# Hanle and level-crossing signals: response to field, quenching gas and nuclear spin

## The question

Metal atoms in a deposition chamber are lit with polarised resonance light, and their fluorescence is used to read a magnetic field. Take a model atom of the barium type, with a $^1S_0$ ground level, a $^1P_1$ excited level with $g_J=1$, no nuclear spin, and an assumed radiative lifetime $\tau_0$ of 8 ns.

A field $B$ of 0.4 mT points along $+Z$. The light travels along $Y$ and is polarised along $X$. A detector on the $+Z$ axis views the atoms through a linear analyser at angle $\varphi$, counted from $X$ toward $Y$.

Predict the sign and size of the response when:

1. the field is doubled;
2. the field is reversed;
3. a quenching process gas is admitted;
4. the input polarisation is tilted toward the field;
5. the nucleus is given a spin of 1/2.

The premises are an optically thin vapour, a uniform field, and weak light whose spectrum is flat across all components of the line. All excited sublevels decay at one rate $\Gamma=1/\tau$. Without gas, $\tau=\tau_0$.

## The line shape

Broadband light acts as a sequence of short, independent excitations. Each prepares the excited sublevels $a$, of energy $E_a$, with amplitudes $f_a$. Let $h_a$ be the amplitudes that light polarised along the analyser would prepare, with both sets normalised to one. The amplitude for detection after a delay $t$ is proportional to

$$\sum_a h_a^* f_a\,e^{-iE_at/\hbar-\Gamma t/2}.$$

Integrating its squared modulus over all delays gives the **Breit formula**,

$$S=C\sum_{a,b}\frac{f_af_b^*\,h_a^*h_b}{\Gamma+i\omega_{ab}},\qquad \omega_{ab}=\frac{E_a-E_b}{\hbar}.$$

The constant $C$ contains the excitation rate, radiative rate and collection efficiency. The terms with $a\ne b$ are coherences, which fade once the splitting exceeds $\hbar\Gamma$.

The Zeeman energies are $E_m=m\hbar\omega_L$, with $\omega_L=g_J\mu_BB/\hbar$. In terms of states with dipoles along the axes, $|\pm1\rangle=\mp(|X\rangle\pm i|Y\rangle)/\sqrt2$. Hence

$$f_{\pm1}=\mp\frac{1}{\sqrt2},\qquad h_{\pm1}=\mp\frac{e^{\mp i\varphi}}{\sqrt2},\qquad f_0=h_0=0.$$

The excited state evolves as $|X\rangle\cos\omega_Lt+|Y\rangle\sin\omega_Lt$ while it decays, so for positive $B$ the dipole turns from $X$ toward $Y$. The four terms of the Breit sum give

$$S(\varphi)=\frac{C}{2\Gamma}\left[1+\frac{\cos2\varphi+y\sin2\varphi}{1+y^2}\right],\qquad y=\frac{2g_J\mu_BB\tau}{\hbar}.$$

Thus $y$ is twice the angle through which the dipole turns in one lifetime.

Define the total $S_0=S(0)+S(\pi/2)$ and the differences $S_1=S(0)-S(\pi/2)$ and $S_2=S(\pi/4)-S(-\pi/4)$. Then

$$S_0=\frac{C}{\Gamma},\qquad \frac{S_1}{S_0}=\frac{1}{1+y^2},\qquad \frac{S_2}{S_0}=\frac{y}{1+y^2}.$$

The Lorentzian $S_1/S_0$ is the **Hanle signal**. The plane of polarisation lies at the analyser angle $\theta$ that maximises $S$:

$$\theta=\tfrac12\arctan y.$$

The Hanle signal falls to one half at $y=1$, that is, at

$$B_{1/2}=\frac{\hbar\Gamma}{2g_J\mu_B}.$$

For the model without gas, $B_{1/2}$ is 0.711 mT.

## Changes 1 to 4: reasoning

**1. Double the field.** The dipole turns farther before it radiates, so $\theta$ grows and $S_1/S_0$ falls. The angle grows by less than a factor of two, because the arctangent is concave for positive $y$. The total stays fixed, since the dipole remains in the $XY$ plane. For $S_2/S_0$, more rotation competes with a wider spread of emission angles:

$$\frac{2y}{1+4y^2}-\frac{y}{1+y^2}=\frac{y\,(1-2y^2)}{(1+4y^2)(1+y^2)}.$$

It rises if the starting value obeys $2y^2<1$.

**2. Reverse the field.** The dipole turns the other way. Both $\theta$ and $S_2$ change sign, while $S_0$ and $S_1$ stay fixed. Reading the direction of the field therefore requires $S_2$.

**3. Admit a quenching gas.** Let collisions remove the excitation without light, at the same rate $1/\tau_q$ for every sublevel, and let them neither shift nor mix the sublevels. Then $\Gamma=1/\tau_0+1/\tau_q$, and $C$ is unchanged. Atoms that would have radiated late are preferentially lost. The light becomes dimmer, $\theta$ shrinks, $S_1/S_0$ rises and the Hanle curve widens.

The unnormalised difference $S_1=C\Gamma/(\Gamma^2+4\omega_L^2)$ can move either way. When the decay rate rises from $\Gamma$ to $\Gamma'$, it changes by

$$\Delta S_1=\frac{C\,(\Gamma'-\Gamma)(4\omega_L^2-\Gamma\Gamma')}{(\Gamma^2+4\omega_L^2)(\Gamma'^2+4\omega_L^2)}.$$

It rises if $yy'>1$, where $y$ and $y'$ are the values before and after the change.

**4. Tilt the polarisation.** A tilt $\beta$ from $X$ toward $Z$ multiplies $f_{\pm1}$ by $\cos\beta$ and puts the remaining excitation into $m=0$. Since $h_0=0$, that part sends no light to the detector. All three signals scale by $\cos^2\beta$, leaving their ratios and $\theta$ unchanged.

## Changes 1 to 4: calculation

Take an assumed quenching time $\tau_q$ of 10 ns and a tilt $\beta=\pi/6$. Each row applies one change to the baseline.

| Case | $y$ | $S_0$ relative to baseline | $S_1/S_0$ | $S_2/S_0$ | $\theta$ (degrees) |
|---|---|---|---|---|---|
| Baseline | 0.563 | 1 | 0.759 | 0.427 | 14.7 |
| Field doubled | 1.13 | 1 | 0.441 | 0.497 | 24.2 |
| Field reversed | −0.563 | 1 | 0.759 | −0.427 | −14.7 |
| Gas admitted | 0.313 | 0.556 | 0.911 | 0.285 | 8.68 |
| Polarisation tilted | 0.563 | 0.750 | 0.759 | 0.427 | 14.7 |

The baseline obeys $2y^2<1$, so doubling the field raises $S_2/S_0$.

At the baseline field $yy'$ is 0.176, and the gas multiplies $S_1$ by 0.666. At 2 mT, $yy'$ is 4.40 and the factor is 1.44. There the difference signal grows although the total light falls.

The $S_1$ curves with and without gas cross at $|B|$ of 0.954 mT, where $yy'=1$: quenching lowers the peak but raises the wings. The plot shows $S_1$ and $S_2$ against the field, both divided by the gas-free $S_0$, for $\tau_0$ of 8 ns and $\tau_q$ of 10 ns. Only $S_2$ changes sign with the field, and the gas lowers its maximum and moves it from 0.711 mT to 1.28 mT.

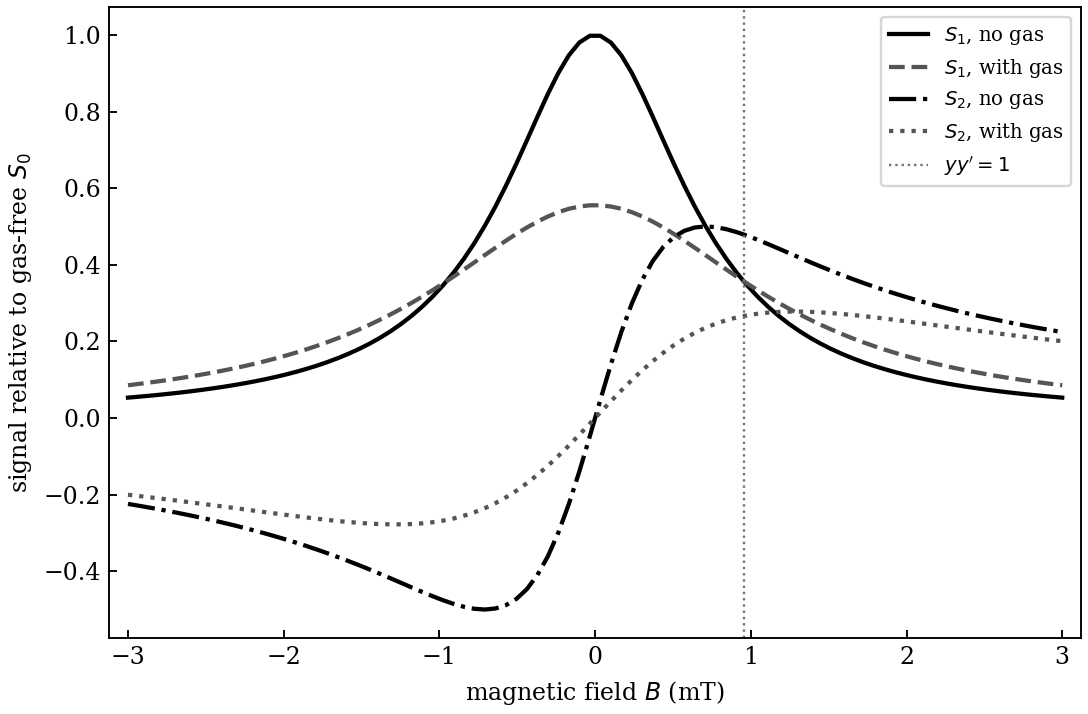

The field follows from the readings as $B=B_{1/2}\,S_2/S_1$. A sensor that keeps its gas-free value of $B_{1/2}$ after the gas is admitted reads low: it reports 0.222 mT for the true 0.4 mT.

## Change 5: a crossing at finite field

The Breit formula produces a resonance when two levels with a nonzero coherence term cross. Linearise their separation about the crossing field $B_c$. The real part of $1/(\Gamma+i\omega_{12})$ is then a Lorentzian in $B-B_c$, with half width at half maximum

$$\Delta B=\frac{\hbar\Gamma}{\left|d(E_1-E_2)/dB\right|}.$$

The Hanle curve is the case $B_c=0$, with slope $2g_J\mu_B$.

Give the model nucleus spin $I=1/2$, omit its Zeeman energy, and populate the two ground sublevels equally. With angular momenta in units of $\hbar$, the excited level has

$$H=A\,\mathbf I\cdot\mathbf J+g_J\mu_BB\,J_Z,\qquad A\gg\hbar\Gamma.$$

**Reasoning.** Label states $|m_J,m_I\rangle$. By the Hellmann–Feynman theorem each level has slope $g_J\mu_B\langle J_Z\rangle$.

- State 1 is $|-1,-\tfrac12\rangle$. It starts in the upper hyperfine level and descends with $\langle J_Z\rangle=-1$.
- State 2 is the lower mixture of $|1,-\tfrac12\rangle$ and $|0,\tfrac12\rangle$. It starts in the lower hyperfine level and rises with $\langle J_Z\rangle$ between 0 and 1.

They must cross, and their relative slope lies between $g_J\mu_B$ and $2g_J\mu_B$. The resonance is therefore wider than the Hanle curve of the spinless atom, by a factor between 1 and 2.

**Calculation.** Put $x=g_J\mu_BB/A$. Then $E_1/A=\tfrac12-x$, and $E_2/A$ is the lower eigenvalue of

$$\begin{pmatrix}x-\tfrac12&1/\sqrt2\\ 1/\sqrt2&0\end{pmatrix},\qquad \frac{E_2}{A}=\frac{x-\tfrac12}{2}-\sqrt{\frac{(x-\tfrac12)^2}{4}+\frac12}.$$

The energies meet at $x=1$, where state 2 is

$$\sqrt{\tfrac13}\,|1,-\tfrac12\rangle-\sqrt{\tfrac23}\,|0,\tfrac12\rangle.$$

Its $\langle J_Z\rangle$ is $1/3$, so the relative slope is $\tfrac43g_J\mu_B$ and

$$B_c=\frac{A}{g_J\mu_B},\qquad \Delta B=\frac{3\hbar\Gamma}{4g_J\mu_B}=\tfrac32B_{1/2}.$$

The Breit sum is now averaged over initial and summed over final ground sublevels. Light does not change $m_I$, so half the atoms, those with $m_I=-\tfrac12$, feed this coherence. State 2 enters with weight $1/3$. Holding that weight at its crossing value, the pair contributes

$$S_1^{\rm cross}=\frac{C}{6\Gamma}\,\frac{1}{1+(B-B_c)^2/\Delta B^2}.$$

For an assumed hyperfine constant $A/h$ of 500 MHz, the model gives:

| Case | $B_c$ (mT) | $\Delta B$ (mT) | Height relative to baseline $S_0$ |
|---|---|---|---|
| No gas | 35.7 | 1.07 | 1/6 |
| No gas, $A$ doubled | 71.4 | 1.07 | 1/6 |
| Gas admitted | 35.7 | 1.92 | 0.0926 |

Changing $A$ moves the resonance at fixed width, while quenching widens and lowers it at fixed position. The width therefore supplies the decay rate in the gas, and setting $B_{1/2}=\tfrac23\Delta B$ restores the calibration of a low-field sensor that uses spinless atoms with the same $g_J$ and the same decay rate.